Wafer curvature gives the stress-thickness $F$, the in-plane stress of a film summed over its thickness, with tension positive. The record below is calculated for a model film that grows at a constant 0.1 nm/s until the flux is cut. Surface stress and temperature stay constant, and any stress change in the buried layers continues at an unchanged rate across the instant of the stop.

Each of the three tangents has one of these sources:

- **A:** arriving material alone
- **B:** buried layers alone
- **C:** both together

Match them from the shape of the record. Then decide what the green bars $p$ and $q$ measure, and whether the arriving material is in tension or compression at each end of growth.

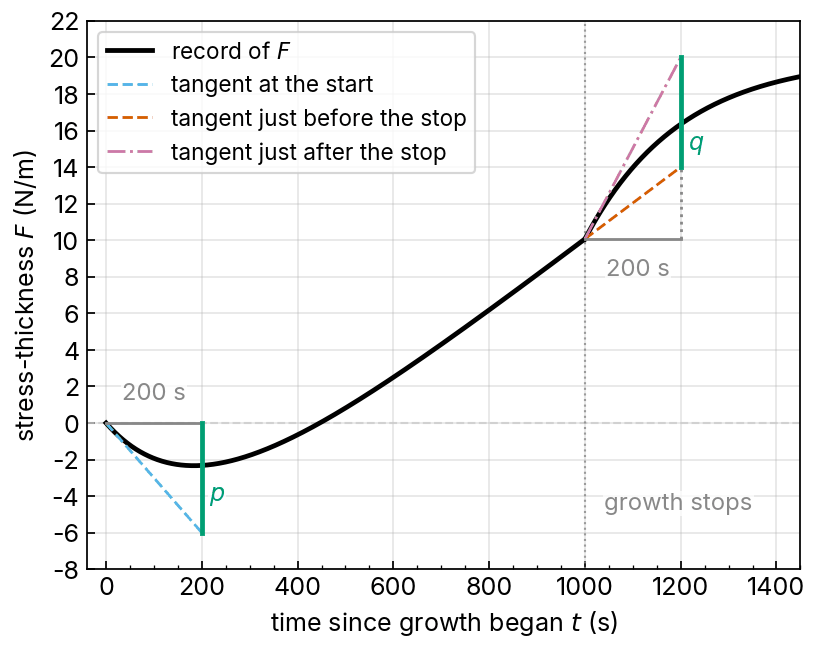

**Line of reasoning**

Light blue is A. At the start there is no film underneath, so only new material can change $F$. Pink is B: after the stop nothing arrives, yet the record still climbs, so the layers already in place must be becoming more tensile. Orange is C, since just before the stop both sources act.

Subtracting B from C leaves the arriving material. On the figure, this means going from the end of the pink line to the end of the orange one, down the bar $q$. Bar $p$ is also traversed downwards, from zero to the end of the light blue line. Compare their lengths on the axis: they are equal. A slope at one instant and a change of slope 1000 s later give the same quantity, the contribution of new material over 200 s.

In that time 20 nm would be deposited. With 1 N/m = 1 GPa nm, either bar gives

$$\sigma_{\rm new}=\frac{-6\ \text{N/m}}{20\ \text{nm}}=-0.30\ \text{GPa}.$$

The material arrives in compression at both ends of growth, although the record has been rising since its minimum near 200 s. The upward turn comes from the buried layers: their stress shifts towards tension, at first simply by losing compression, and this raises $F$ faster than the arriving material lowers it.

**What the pause decides**

Consider a second film whose layers never change after deposition, but whose arrival stress drifts from compressive to tensile. With a suitable drift it would trace the same black curve up to 1000 s. After the stop, however, its record would follow the horizontal grey line. The change of slope would then correspond to the dotted grey segment below $q$, traversed upwards from the grey line to the end of the orange tangent. Divide that segment by the same 20 nm to find the tensile stress with which this film's last layer would arrive.

The growth curve allows both histories. The direction in which the record bends at the stop separates them: upwards for the film drawn here, down to the horizontal for the one that never relaxes.